Reciprocity between carrier collection and dark injection

Conventions and premises

We follow minority electrons in a connected, quasi-neutral p-type region Ω. Its boundary consists of one or more terminals Γⱼ and a passive surface Γₛ. A terminal is the depletion edge of a junction or an ohmic contact. The outward unit normal is ν, the elementary charge is q > 0, and Vₜ = k_BT/q is the thermal voltage. The electron density is n = n₀ + Δn, where n₀(r) is the local equilibrium density. The electron particle flux density is Φ, and the normalised excess is u = Δn/n₀.

Four premises hold throughout.

(a) The state is steady and isothermal. Nondegenerate electrons drift and diffuse with a scalar mobility μ(r) and diffusivity D(r) = μVₜ > 0.

(b) Injection is low: n is much smaller than the hole density, which equals the ionised acceptor density N(r). The electric field E is taken at its equilibrium value.

(c) Net recombination is linear, with rate Δn/τ(r) per volume in Ω and SΔn per area on Γₛ, where τ > 0 and S ≥ 0.

(d) The terminals have fixed positions. A junction edge at forward bias V obeys the Shockley condition n = n₀ exp(V/Vₜ), and an ohmic contact has Δn = 0. An electron that leaves through a terminal counts as collected by it.

Problem 1. Absorb the built-in field

Write the transport equation and its boundary conditions in terms of u, for an optical generation rate g(r) per volume.

Solution. The flux is Φ = −D∇n − μnE. It vanishes in equilibrium, so μE = −D∇n₀/n₀. By premise (b) the same field acts out of equilibrium, and

  Φ = −D∇n + Dn∇n₀/n₀ = −Dn₀∇(n/n₀) = −Dn₀∇u.  (1)

The continuity equation ∇·Φ = g − Δn/τ becomes

  ℒu ≡ −∇·(Dn₀∇u) + n₀u/τ = g.  (2)

On the passive surface the outward flux Φ·ν equals Sn₀u. The boundary conditions are therefore

  D ∂u/∂ν + Su = 0 on Γₛ,
  u = exp(V/Vₜ) − 1 on a junction edge,
  u = 0 on an ohmic contact.  (3)

The built-in field now enters through the weight n₀(r) in the operator ℒ.

Problem 2. Define the collection probability

Show that (2) and (3) have at most one solution, and that the photocurrent is a weighted integral of g with a weight independent of bias.

Solution. The difference w of two solutions obeys ℒw = 0 and the surface condition, and it vanishes on every terminal. Multiply by w and integrate by parts:

  ∫ (Dn₀|∇w|² + n₀w²/τ) dV + ∫ Sn₀w² dA = 0,

where the area integral runs over Γₛ. No term is negative, so ∇w = 0. Since w vanishes on a terminal, w = 0 throughout Ω.

Now subtract the dark solution from the illuminated one at the same biases. The difference, the photo-excess, obeys ℒu = g and the surface condition, with u = 0 on every terminal. No bias appears in this problem. By (1), the electron photocurrent of terminal j, counted positive for collection, is

  Iⱼ = −q ∫ Dn₀ ∂u/∂ν dA, taken over Γⱼ.  (4)

Define the collection probability ηⱼ(r) as the fraction of the electrons from a steady point source at r that leave through Γⱼ. Any g is a superposition of point sources, so linearity gives

  Iⱼ = q ∫ ηⱼ(r) g(r) dV.  (5)

Problem 3. Prove reciprocity

Let fⱼ be the normalised excess in the dark when Γⱼ is held at u = 1 and all other terminals at u = 0. Show that ηⱼ = fⱼ.

Solution. For any two smooth functions u and v the lifetime terms cancel in the combination

  vℒu − uℒv = ∇·[Dn₀(u∇v − v∇u)].

The divergence theorem turns this into Green's identity,

  ∫ (vℒu − uℒv) dV = ∮ Dn₀(u ∂v/∂ν − v ∂u/∂ν) dA.  (6)

Take u to be the photo-excess and v = fⱼ. Because ℒu = g and ℒfⱼ = 0, the left side is ∫ fⱼg dV. The right side has three kinds of contribution.

On Γₛ both functions obey the same surface condition, so the bracket is −(S/D)(uv − vu) = 0.

On a terminal other than Γⱼ both functions vanish.

On Γⱼ we have u = 0 and v = 1, which leaves Iⱼ/q by (4).

Thus Iⱼ = q ∫ fⱼg dV for every g. Comparison with (5) gives the reciprocity theorem:

  ηⱼ(r) = fⱼ(r) = Δn(r)/n₀(r),  (7)

where Δn is the dark excess with Γⱼ at unit normalised excess and all other terminals at zero.

For a junction, unit excess means V = Vₜ ln 2. At any other nonzero bias that respects premises (a) to (d), linearity gives ηⱼ = u/[exp(V/Vₜ) − 1]. One dark solution thus supplies the collection probability at every point of Ω, for any profiles of doping, diffusivity and lifetime allowed by the premises.

Problem 4. Bounds and dark current

Show that the total collection probability f, the sum of all fⱼ, lies between 0 and 1. For the case that all terminals are junctions at a common bias, express the dark electron current through f.

Solution. The sum f is the dark solution with unit excess on every terminal. Since Dn₀ > 0, 1/τ ≥ 0 and S ≥ 0, the maximum principle confines a dark solution to the smallest interval that contains zero and its terminal values. Hence 0 ≤ fⱼ ≤ f ≤ 1. In the limit of no recombination, 1/τ = 0 and S = 0, the constant 1 solves the problem, and uniqueness gives f = 1.

At a common bias V the dark solution is u = [exp(V/Vₜ) − 1]f. The injected electron current is then I₀[exp(V/Vₜ) − 1], where I₀ is the integral of qDn₀ ∂f/∂ν over all terminals. Integrating ℒf = 0 over Ω and using the surface condition gives

  I₀ = q ∫ (n₀/τ) f dV + q ∫ Sn₀f dA,  (8)

with the area integral over Γₛ. By premise (c), n₀/τ and Sn₀ are the thermal generation rates. The saturation current is therefore thermal generation weighted with the same probability that weights optical generation.

Problem 5. Solve an exponentially graded layer

A laterally unbounded layer fills 0 < z < W, with the depletion edge at z = 0 and a passive back surface at z = W. Its doping is N = N₁ exp(az), with a ≥ 0, and rises to N₂ at the back. Take D, τ, S and the intrinsic density nᵢ as constants, and put L² = Dτ. Find the dark solution for the edge value u = cos kx, where x is a lateral coordinate. Then check (7) by solving an illuminated problem directly.

Solution. The law of mass action gives n₀ = nᵢ²/N, proportional to exp(−az). By Problem 1 the field is E = aVₜ along +z, so electrons drift towards the junction with speed Da. Substituting u = F(z,k) cos kx into ℒu = 0 gives, with primes for z derivatives,

  F″ − aF′ − (k² + 1/L²)F = 0,
  F = 1 at z = 0,  DF′ + SF = 0 at z = W.  (9)

The characteristic exponents are a/2 ± γ. Define

  γ = √(a²/4 + k² + 1/L²),
  b = a/2 + S/D,
  Q = γ cosh γW + b sinh γW.

The combination that meets both boundary conditions is

  F(z,k) = exp(az/2) [γ cosh γ(W − z) + b sinh γ(W − z)]/Q.  (10)

By (7), F(z,0) is the probability that an electron generated at depth z is collected anywhere on the junction plane. The saturation current per area is −qDn₀(0)F′ at z = 0 and k = 0, that is

  J₀ = qDn₀(0) [γ(γ sinh γW + b cosh γW)/Q − a/2].  (11)

For the direct check, set k = 0 and place a uniform sheet source of G electrons per area and time just inside the back surface. The flux towards the junction is D(Δn′ + aΔn). Between the sheet and the junction, continuity requires Δn″ + aΔn′ − Δn/L² = 0. The solution that vanishes at z = 0 is

  Δn = B exp(−az/2) sinh γz,

with a constant B. The source feeds the surface recombination and the flux towards the junction, so at z = W

  G = SΔn + D(Δn′ + aΔn) = BDQ exp(−aW/2).

The flux entering the junction is BDγ. The collected fraction is therefore γ exp(aW/2)/Q, which equals F(W,0) from (10), as reciprocity requires.

Problem 6. Divide the junction into pixels

Divide the plane z = 0 into abutting stripes of pitch p, each a separate junction that represents one column of pixels. Generate electrons at depth z, uniformly across one stripe. Find the fraction Xₘ collected by the stripe m places away. Also find the lateral spread of electrons generated at the back in the limit of no recombination.

Solution. Hold the stripe |x| < p/2 at u = 1 and the others at zero. At a distance ρ from a line where two stripes meet, the gradient of this dark solution grows as 1/ρ, while the photo-excess vanishes as ρ. A half-cylinder of radius ρ around the line thus contributes a term of order ρ to (6), and (7) holds as ρ → 0. Distant side faces contribute nothing in the limit, because the solutions decay sideways.

The edge values have the Fourier representation (2/π) ∫ [sin(kp/2)/k] cos kx dk. Here and below, integrals over k and t run from 0 to ∞. Each cosine continues into the layer according to (10), so the central stripe has the collection probability

  η₀(x,z) = (2/π) ∫ [sin(kp/2)/k] F(z,k) cos kx dk.  (12)

By translation and mirror symmetry, Xₘ is the average of η₀ over the stripe centred on x = mp. The average of cos kx over that stripe is cos(mkp) sin(kp/2)/(kp/2). With t = kp/2,

  Xₘ = (2/π) ∫ (sin t/t)² cos(2mt) F(z, 2t/p) dt.  (13)

Holding all stripes at unit excess restores the uniform problem, so the sum of Xₘ over all integers m is F(z,0). We define the nearest-neighbour electrical cross-talk as X₁/X₀.

Equation (12) holds for a stripe of any width. Consequently F(z,k) is the Fourier transform of the probability density for the displacement along x between generation and collection. Without recombination F(z,0) = 1, and

  F = 1 − k²σ²(z)/2 + …,

where σ² is the variance of that displacement. The terms of order k² in (9) give

  (σ²)″ − a(σ²)′ = −2,

with σ² = 0 at z = 0 and (σ²)′ = 0 at z = W. A first integration yields (σ²)′ = (2/a)[1 − exp(−a(W − z))], and a second yields

  σ²(W) = 2[aW − 1 + exp(−aW)]/a².  (14)

This equals 2W² ∫₀¹ (1 − y) exp(−aWy) dy. The variance is therefore W² in a uniform layer and falls monotonically as aW = ln(N₂/N₁) grows.

Problem 7. Apply the result to a graded epitaxial silicon photodiode

Model a back-illuminated epitaxial silicon photodiode at 300 K by the layer of Problems 5 and 6. All of the following parameters are assumed, and the results belong to this model:

  neutral thickness W = 4 µm
  pitch p = 5 µm
  doping at the depletion edge N₁ = 10¹⁵ cm⁻³
  doping at the back N₂ = 10¹⁷ cm⁻³
  diffusivity D = 20 cm²/s
  lifetime τ = 10 µs
  back-surface recombination velocity S = 10⁴ cm/s

Represent the absorbed light by a generation sheet one stripe wide, at z = W or at z = W/2. Compare collection, cross-talk and saturation current with those of a uniform layer of doping N₁ whose other parameters are the same.

Solution. The diffusion length is L = 141 µm, and the grading gives aW = 4.61. The built-in field is 298 V/cm, and the drift speed is 2.30 × 10⁵ cm/s. The dark state with unit excess corresponds to a forward bias of 17.9 mV.

Equation (10) gives the total collection probability F(z,0), and numerical integration of (13) gives the shares of the stripes. X₁ and X₂ each refer to a single stripe on one side.

  Layer     Depth   Total    X₀       X₁       X₂       X₁/X₀
  graded    W       0.9586   0.6253   0.1622   0.0044   0.259
  uniform   W       0.8330   0.4278   0.1750   0.0243   0.409
  graded    W/2     0.9962   0.7312   0.1305   0.0020   0.178
  uniform   W/2     0.9164   0.5445   0.1650   0.0184   0.303

At both depths the grading raises the total collection, raises the share of the illuminated stripe and lowers the cross-talk. In the limit of no recombination, (14) gives a spread of σ = 2.34 µm for electrons generated at the back of the graded layer, against 4 µm in the uniform one.

The two layers have the same n₀(0), so nᵢ cancels from the ratio of their saturation currents. By (11), the electron saturation current of the uniform layer is 80.1 times that of the graded layer. In the form (8), the grading multiplies the thermal generation at depth z by exp(−az), and this reduction outweighs the gain in collection probability.

Finally, hold all stripes of the graded layer at unit excess in the dark. The excess density at the back is then F(W,0)N₁/N₂ = 0.00959 times its value at the depletion edge. The equilibrium density at the back is N₁/N₂ = 0.010 times its value at the edge. By (7), the quotient of these two ratios, 0.959, is the probability that a photoelectron generated at the back surface is collected by the photodiode array.

The collection probability F(z,0) and the relative dark excess Δn(z)/Δn(0) are plotted against depth for both layers, with the parameters listed above and all stripes at unit excess in the dark. In the uniform layer n₀ is constant, so the two coincide and fall to 0.833 at the back. In the graded layer they differ by the factor n₀(z)/n₀(0) = exp(−az): the relative dark excess drops to 0.00959, while the collection probability falls only to 0.959.

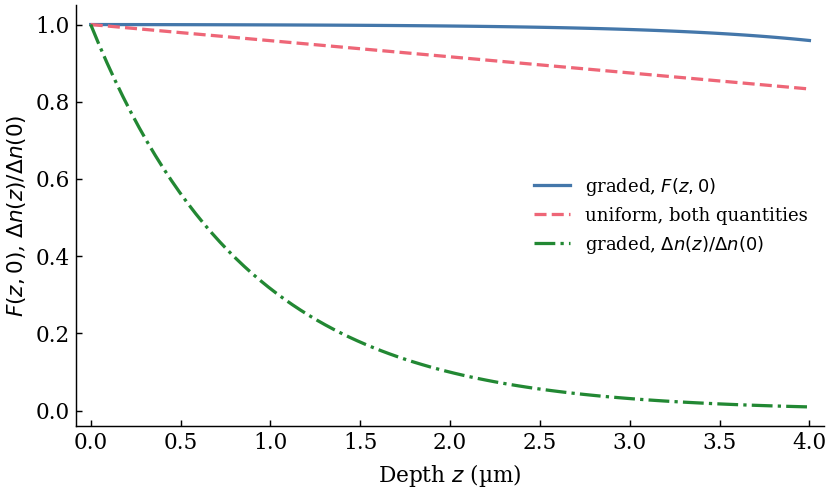

